**Algebraic dephasing of transverse spin inside a ferromagnet**

An electron whose spin is transverse to the magnetisation enters a ferromagnet as a coherent superposition of majority and minority waves. The two waves have different wave vectors, so the transverse spin precesses with depth. The precession rate depends on the direction of travel, and the sum over directions decays as the inverse of the depth although no single electron loses its transverse spin.

**Premises and conventions**

1. The ferromagnet fills z > 0. The spin quantisation axis lies along the majority spin direction, labelled ↑; the minority direction is ↓. The spin axes x and y are transverse to it.

2. Both spin species have the same mass m and spherical Fermi surfaces of radii k↑ > k↓. There is no scattering inside the ferromagnet, and no wave returns from larger z.

3. The interface is flat, so the in-plane wave vector q is conserved. All electrons considered are at the Fermi energy.

4. The nonmagnetic metal at z < 0 has a spherical Fermi surface of radius at least k↓. The incident electrons are polarised along x, with the same polarisation and the same excess occupation for every q.

5. The sum runs over the minority disk q < k↓, where both spin waves propagate. Unit transmission means that, for each such q, the transverse spin current just inside the interface equals the incident one, in size and direction.

**Precession of one channel**

Conservation of energy and of q gives the normal wave vectors

k↑z = √(k↑² − q²), k↓z = √(k↓² − q²).

The spinor in the ferromagnet, apart from the common in-plane factor, is

ψ = (a exp(i k↑z z), b exp(i k↓z z)).

The current along z of spin component j is

J_j = (ħ²/4im) [ψ†σ_j ∂ψ/∂z − (∂ψ†/∂z)σ_j ψ].

Combine the transverse components into J = J_x − iJ_y. The matrix σ_x − iσ_y has a single nonzero element, equal to 2, which joins ψ↓* to ψ↑. Hence

J(q,z) = (ħ²/2m)(k↑z + k↓z) a b* exp[i(k↑z − k↓z)z].

The modulus is independent of z. The transverse spin current of one channel rotates at the spatial rate

w(q) = √(k↑² − q²) − √(k↓² − q²).

Premise 5 fixes the whole prefactor (ħ²/2m)(k↑z + k↓z)ab*, not the transmission probability of each spin separately.

**Uniform weight over the disk**

Incident states in an element d²q dk_z have density d²q dk_z/(2π)³ and normal velocity v_z = (1/ħ)∂E/∂k_z. Their product is

v_z d²q dk_z/(2π)³ = d²q dE/[(2π)³ħ].

The velocity has cancelled, so equal areas of the q plane carry equal incident current. With premises 4 and 5, the transverse spin current at depth d, divided by its value at d = 0, is

S(d) = (1/πk↓²) ∫ d²q exp[i w(q)d] = (2/k↓²) ∫₀^{k↓} q exp[i w(q)d] dq.

This normalisation gives S(0) = 1.

**From directions to precession rates**

Differentiation gives

dw/dq = q(1/k↓z − 1/k↑z),

which is positive for 0 < q < k↓ because k↑z > k↓z. Thus w rises monotonically and can replace q as the integration variable. Its limits are

w(0) = k↑ − k↓ ≡ κ, w(k↓) = √(k↑² − k↓²) ≡ Δ.

Write p = k↓z. Then q² = k↓² − p², so q dq = −p dp, and w = √(Δ² + p²) − p. Squaring w + p = √(Δ² + p²) gives

p = (Δ² − w²)/(2w), dp/dw = −(Δ² + w²)/(2w²).

Therefore

2q dq = −2p dp = [(Δ⁴ − w⁴)/(2w³)] dw,

and the spin current becomes

S(d) = ∫_κ^Δ g(w) exp(iwd) dw, g(w) = (Δ⁴ − w⁴)/(2k↓²w³).

The function g is the normalised distribution of precession rates. At its upper edge g(Δ) = 0. At its lower edge, use Δ² = κ(k↑ + k↓):

Δ⁴ − κ⁴ = κ²[(k↑ + k↓)² − (k↑ − k↓)²] = 4κ²k↑k↓,

so that

g(κ) = 2k↑/(k↓κ).

The distribution starts with a finite jump at κ, the rate for normal incidence.

**The leading term**

Integrate by parts once:

S(d) = (1/id)[g(w)exp(iwd)]_κ^Δ − (1/id)∫_κ^Δ g′(w)exp(iwd) dw.

The upper boundary term vanishes. With −1/i = i, the result is

S(d) = i [2k↑/(k↓(k↑ − k↓)d)] exp[i(k↑ − k↓)d] + R(d),

R(d) = (i/d) ∫_κ^Δ g′(w)exp(iwd) dw.

It remains to show that R falls faster than 1/d. The derivatives are

g′(w) = −(3Δ⁴/w⁴ + 1)/(2k↓²), g″(w) = 6Δ⁴/(k↓²w⁵).

A second integration by parts gives

R(d) = (1/d²){g′(Δ)exp(iΔd) − g′(κ)exp(iκd) − ∫_κ^Δ g″(w)exp(iwd) dw}.

Since g″ > 0, the modulus of the last integral is at most g′(Δ) − g′(κ) = |g′(κ)| − |g′(Δ)|. Adding the moduli of the three terms yields

|R(d)| ≤ 2|g′(κ)|/d².

At the lower edge Δ⁴/κ⁴ = (k↑ + k↓)²/κ², hence

|g′(κ)| = [3(k↑ + k↓)² + κ²]/(2k↓²κ²) = 2(k↑² + k↑k↓ + k↓²)/(k↓²κ²),

and

|R(d)| ≤ 4(k↑² + k↑k↓ + k↓²)/(k↓²κ²d²).

**Result.** As d → ∞ at fixed k↑ > k↓ > 0,

S(d) = iA(d) exp[i(k↑ − k↓)d] + O(1/d²),

A(d) = 2k↑/[k↓(k↑ − k↓)d].

The oscillation period is 2π/(k↑ − k↓), and the envelope falls as 1/d. The factor i advances the phase by π/2 relative to an electron at normal incidence. It arises because every other direction in the disk has a larger precession rate.

The ratio of the remainder to the leading term obeys

|R|/A ≤ 2(k↑² + k↑k↓ + k↓²)/(k↑k↓κd).

The leading term is therefore guaranteed to dominate when the right-hand side is much smaller than 1.

**Numerical illustration: a thin free layer**

Take a model ferromagnetic free layer of thickness d = 1 nm on a nonmagnetic metal, in the geometry of a Co layer on Cu. The Fermi wave vectors are assumed to be k↑ = 11 nm⁻¹ and k↓ = 6 nm⁻¹. The exit face is assumed to reflect nothing, as premise 2 requires. The numbers below belong to this model.

The precession wave vector is κ = 5 nm⁻¹ and the period is 1.26 nm. The leading amplitude at the exit face is

A(d) = 2k↑/(k↓κd) = 0.733.

The bound on |R|/A is 1.35. It exceeds 1, so at this thickness the full integral must be evaluated. Numerical integration over w gives

Re S = 0.639, Im S = −0.181, |S| = 0.665.

The actual remainder, as a complex number, has |R|/A = 0.538. The leading term thus gives |S| more closely than it gives the complex value of S.

Thickness d varies along the horizontal axis of the plot, which compares |S| from the full integral with the leading amplitude A at fixed k↑ = 11 nm⁻¹ and k↓ = 6 nm⁻¹. In the thinnest layers |S| stays close to 1 while A rises far above it. With increasing thickness the two curves merge into a straight line on the logarithmic axes, the 1/d decay.

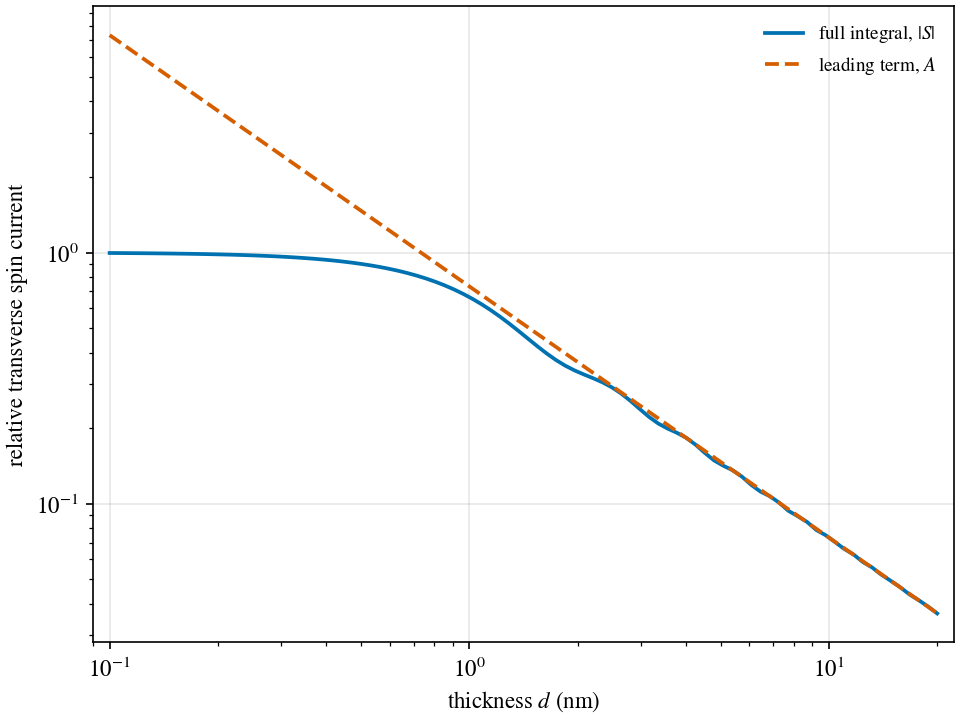

The consequence for the torque follows from the balance of angular momentum. In the steady state, the transverse spin lost by the current between z = 0 and z = d is transferred to the magnetisation by the exchange coupling. The fraction of the entering x component delivered to the layer is 1 − Re S = 0.361. Dephasing in this model layer is incomplete, since a transverse spin current of relative size 0.665 leaves through the exit face.

At 20 times the thickness, with the same wave vectors, the full integral gives |S| = 0.0366, the leading term gives A = 0.0367, and |R|/A has fallen to 0.0373.